\section*{Finding the best sheet width from energy and delay readings}

A switching stage drives a wire through a stack of three nanosheets. Each sheet has width $W$. The readings below give the energy and delay of the stage at several widths. The task is to infer its capacitances and drive strength, and then the width that minimises $E\tau^m$, where $m>0$ sets the weight of delay against energy.

\subsection*{1. The model and the data}

The switched capacitance is $C=C_w+cW$. The constant $C_w>0$ is the wire load, and $c>0$ is the device capacitance of the whole stack per unit width of one sheet. The supply voltage $V$ is fixed, and the drive current is $I=jW$, where $j$ also counts all three sheets. Neither $c$, $C_w$ nor $j$ depends on $W$. Leakage and short-circuit current are left out of the model.

In one charge--discharge cycle the supply delivers the charge $CV$ at voltage $V$. The delay $\tau$ is defined as the time in which the constant current $I$ moves that charge. Hence
\begin{equation}
E=V^2(C_w+cW),\qquad \tau=\frac{V(C_w+cW)}{jW}.
\label{model}
\end{equation}

The following readings were made up for this exercise and rounded to the last digit shown. The supply is 0.7 V.

\begin{center}
\begin{tabular}{lccccc}
Sheet width $W_i$ (nm) & 20 & 30 & 40 & 50 & 60\\
Energy per cycle $E_i$ (fJ) & 0.60 & 0.68 & 0.78 & 0.89 & 0.98
\end{tabular}
\end{center}

Two delays were also read: $\tau_0=$ 9.4 ps at 40 nm and $\tau_q=$ 14.0 ps at 20 nm. The second is set aside as a check.

All reading errors are taken as independent with zero mean. Their assumed standard deviations, rounding included, are $\sigma=$ 0.01 fJ for each energy and $\sigma_\tau=$ 0.1 ps for each delay. The widths and the supply voltage are taken as free of error.

\subsection*{2. What must be known to find the optimum?}

\textbf{Predict.} Which of the three unknowns $c$, $C_w$ and $j$ will the optimum width depend on?

Insert (\ref{model}) into the product:
\begin{equation}
F_m(W)=E\tau^m=\frac{V^{2+m}}{j^m}\,\frac{(C_w+cW)^{1+m}}{W^m}.
\end{equation}
The current factor $j$ multiplies the whole function, so it cannot move the minimum. Differentiating the logarithm gives
\begin{equation}
\frac{d\ln F_m}{dW}=\frac{(1+m)c}{C_w+cW}-\frac{m}{W}
=\frac{cW-mC_w}{W(C_w+cW)}.
\end{equation}
The derivative is negative for $cW<mC_w$ and positive for $cW>mC_w$. The single minimum over all $W>0$ is therefore at
\begin{equation}
cW_m=mC_w,\qquad W_m=mr,\qquad r=\frac{C_w}{c}.
\label{opt}
\end{equation}
At $m=1$ the device and wire capacitances are equal, and the optimum width is $r$ itself. The ratio $r$ is what the data must supply, and the energies alone can supply it.

\subsection*{3. Fitting the energies}

By (\ref{model}) the energy is a straight line in width, $E=a+bW$, with $a=V^2C_w$ and $b=V^2c$. Let $\bar W$ and $\bar E$ be the means of the $n=5$ widths and energies, and put $x_i=W_i-\bar W$, so that $\sum x_i=0$. Write the line as $E=e+bx$ and minimise $\sum(E_i-e-bx_i)^2$. Setting the derivatives with respect to $e$ and $b$ to zero gives two separate equations, because the cross term contains $\sum x_i$. Their solutions are
\begin{equation}
e=\bar E,\qquad b=\frac{\sum x_iE_i}{S},\qquad S=\sum x_i^2,\qquad a=\bar E-b\bar W.
\label{fit}
\end{equation}

The data give $\bar W=$ 40 nm, $\bar E=$ 0.786 fJ and $S=$ 1000 nm$^2$. The slope is $b=$ 0.0097 fJ/nm and the intercept is $a=$ 0.398 fJ. Division by $V^2$ yields
\begin{center}
$c=$ 0.0198 fF/nm,\qquad $C_w=$ 0.812 fF,
\end{center}
and their ratio is $r=$ 41.0 nm.

The residuals test the straight line. The sum of their squares divided by $\sigma^2$ is 2.3. Its expected value under the model is $n-2=3$, since two parameters were fitted. The scatter is thus below the expected level, and these readings give no reason to reject the line.

\subsection*{4. How the energy errors reach the parameters}

\textbf{Predict.} Suppose the fitted slope comes out too large. Will the fitted intercept tend to be too large or too small?

Both $\bar E$ and $b$ are linear in the readings, with coefficients $1/n$ and $x_i/S$. For independent errors the variances and the covariance follow by summing products of these coefficients:
\begin{equation}
\sigma_{\bar E}^2=\frac{\sigma^2}{n},\qquad
\sigma_b^2=\frac{\sigma^2}{S},\qquad
\mathrm{cov}(\bar E,b)=\frac{\sigma^2}{nS}\sum x_i=0.
\label{var}
\end{equation}
With $a=\bar E-b\bar W$ this leads to
\begin{equation}
\sigma_a^2=\sigma^2\left(\frac1n+\frac{\bar W^2}{S}\right),\qquad
\mathrm{cov}(a,b)=-\frac{\bar W\sigma^2}{S}.
\end{equation}
The covariance is negative: a slope that is too large tends to come with an intercept that is too small. The line turns about its mean point.

Dividing $\sigma_b$ and $\sigma_a$ by $V^2$ gives the standard errors of the capacitances:
\begin{center}
$\sigma_c=$ 0.0006 fF/nm,\qquad $\sigma_{C_w}=$ 0.027 fF.
\end{center}

\subsection*{5. The error of the optimum width}

\textbf{Predict.} If you combine the relative errors of $C_w$ and $c$ as though they were independent, will the error of $r$ come out too large or too small?

Use the uncorrelated pair $\bar E$ and $b$. From (\ref{fit}),
\begin{equation}
r=\frac ab=\frac{\bar E}{b}-\bar W,\qquad
\delta r=\frac{\delta\bar E}{b}-\frac{\bar E}{b^2}\,\delta b
\end{equation}
to first order in the errors. Since $\bar E/b=r+\bar W$, equation (\ref{var}) gives
\begin{equation}
\sigma_r^2=\frac{\sigma^2}{b^2}\left[\frac1n+\frac{(r+\bar W)^2}{S}\right].
\label{rerr}
\end{equation}
The result is $\sigma_r=$ 2.7 nm. Treating $a$ and $b$ as independent would replace $(r+\bar W)^2$ by $r^2+\bar W^2$ and give 1.9 nm, which is too small. The missing term $2r\bar W/S$ comes from the negative covariance: when the numerator of $a/b$ errs downwards, the denominator tends to err upwards, and both lower the ratio.

The two terms in (\ref{rerr}) also show where the error originates. The slope term supplies 97\% of the variance. Repeating the whole set of energies four times, with independent errors, multiplies both $n$ and $S$ by four and therefore halves $\sigma_r$.

\subsection*{6. The drive strength, and a check}

\textbf{Predict.} Which combination of $E$, $W$ and $\tau$ should be the same at every width?

Dividing the two relations in (\ref{model}) eliminates the capacitance:
\begin{equation}
\frac{E}{W\tau}=jV.
\label{current}
\end{equation}
The delay $\tau_0$ was read at the mean width, where the fitted energy is $\bar E$. Hence
\begin{equation}
j=\frac{\bar E}{V\bar W\tau_0},\qquad
\left(\frac{\sigma_j}{j}\right)^2=
\left(\frac{\sigma_{\bar E}}{\bar E}\right)^2+\left(\frac{\sigma_\tau}{\tau_0}\right)^2.
\end{equation}
This gives $j=$ 2.99 mA/$\mu$m with a standard error of 0.04 mA/$\mu$m. The current is that of all three sheets, per unit width of one sheet.

Now use the delay that was set aside. Let $W_q$ be its width, $d=\bar W-W_q$, and $E_q=\bar E-bd$ the fitted energy there. Equation (\ref{current}) predicts
\begin{equation}
\tau_p=\tau_0\,\frac{\bar W}{W_q}\,\frac{E_q}{\bar E}.
\end{equation}
The first-order relative error follows from the logarithm:
\begin{equation}
\frac{\delta\tau_p}{\tau_p}=\frac{\delta\tau_0}{\tau_0}
+\frac{bd}{\bar E E_q}\,\delta\bar E-\frac{d}{E_q}\,\delta b.
\end{equation}
The three errors on the right are uncorrelated, so the squares of the terms add. The prediction is 14.16 ps with a standard error of 0.22 ps, against the reading of 14.0 ps. Adding the variance of the reading itself gives a standard deviation of 0.24 ps for the difference. The actual difference is smaller than this, so the reading agrees with the model.

\subsection*{7. The optimum for different weights}

\textbf{Predict.} If the wire load doubles while $c$, $j$ and $V$ stay fixed, what happens to the delay at the optimum width?

Put $cW_m=mC_w$ into (\ref{model}):
\begin{equation}
E(W_m)=(1+m)V^2C_w,\qquad
\tau(W_m)=\left(1+\frac1m\right)\frac{cV}{j}.
\end{equation}
The optimum delay does not contain $C_w$. Doubling the wire load doubles the optimum width and energy, and leaves the delay unchanged.

Since $W_m=mr$, its standard error is $m\sigma_r$. The inferred parameters give:

\begin{center}
\begin{tabular}{ccccc}
$m$ & $W_m$ (nm) & Standard error (nm) & $E(W_m)$ (fJ) & $\tau(W_m)$ (ps)\\
$1/2$ & 20.5 & 1.3 & 0.60 & 13.9\\
$1$ & 41.0 & 2.7 & 0.80 & 9.3\\
$2$ & 82.1 & 5.4 & 1.19 & 7.0
\end{tabular}
\end{center}

The width for $m=2$ lies above the largest width in the data. Its value rests on the premise that the capacitance and current laws continue to that width.

\subsection*{8. What does a wrong width cost?}

\textbf{Predict.} If the error in the chosen width is halved, by what factor does the excess in $E\tau^m$ fall?

Let $w=W/W_m$ be the chosen width divided by the true optimum. Then $cW=mC_ww$, and
\begin{equation}
\frac{F_m(W)}{F_m(W_m)}=\left(\frac{1+mw}{1+m}\right)^{1+m}w^{-m}.
\label{cost}
\end{equation}
At $w=1$ this ratio equals 1, its first derivative vanishes, and its second derivative is $m/(1+m)$. To second order the relative excess is therefore
\begin{equation}
\frac{F_m(W)}{F_m(W_m)}-1\simeq\frac{m}{2(1+m)}(w-1)^2.
\end{equation}
At this order, halving the width error reduces the excess by a factor of four.

The cost ratio (\ref{cost}) is plotted against the sheet width for three weights $m$, with $r$ fixed at its fitted value of 41.0 nm. Each curve is flat around its own optimum $W_m=mr$, where the ratio equals 1. Farther out the curves are lopsided: a sheet that is too narrow costs more than one that is too wide by the same amount.

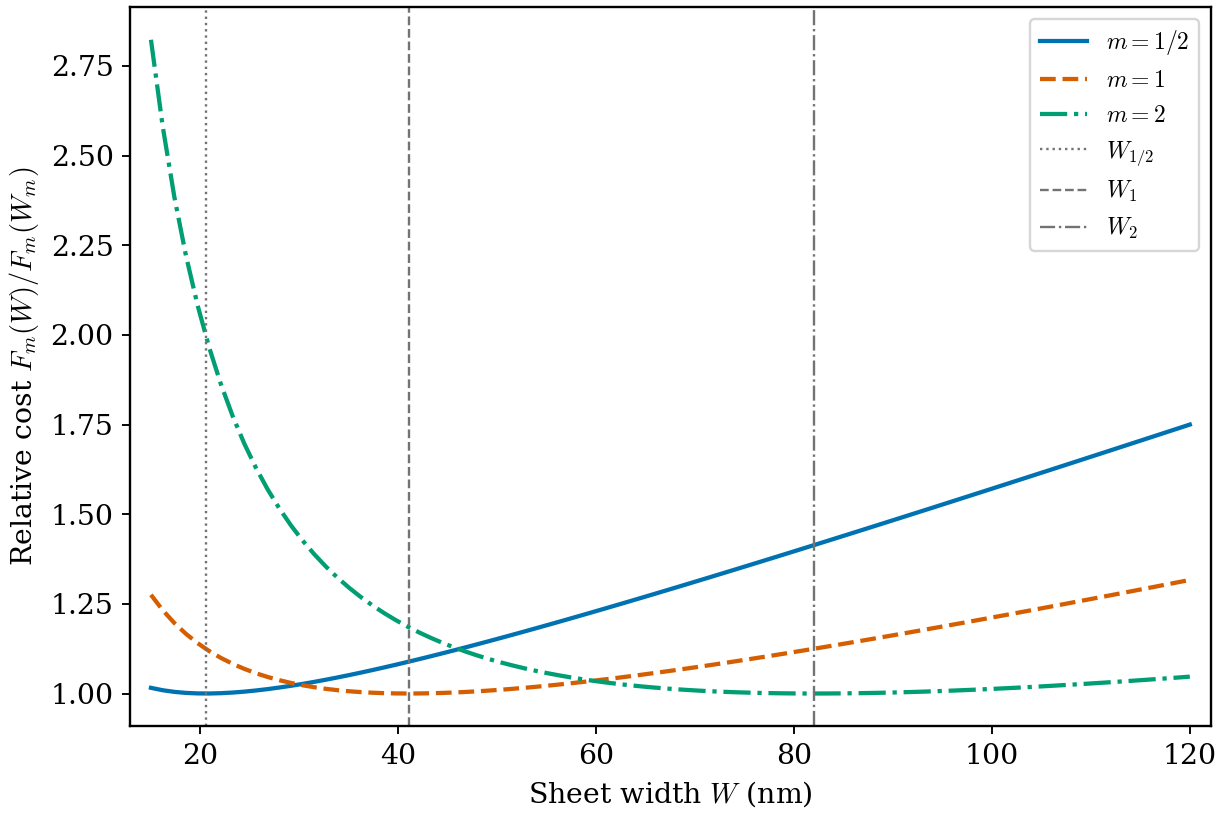

For $m=1$, take a chosen width that is too large by the relative standard error $\sigma_r/r=$ 6.5\%. Equation (\ref{cost}) gives an excess of 0.10\% in the energy--delay product, and the quadratic formula gives 0.11\%. To leading order the relative excess is a quarter of the square of the relative width error, and here it is smaller than the width error itself.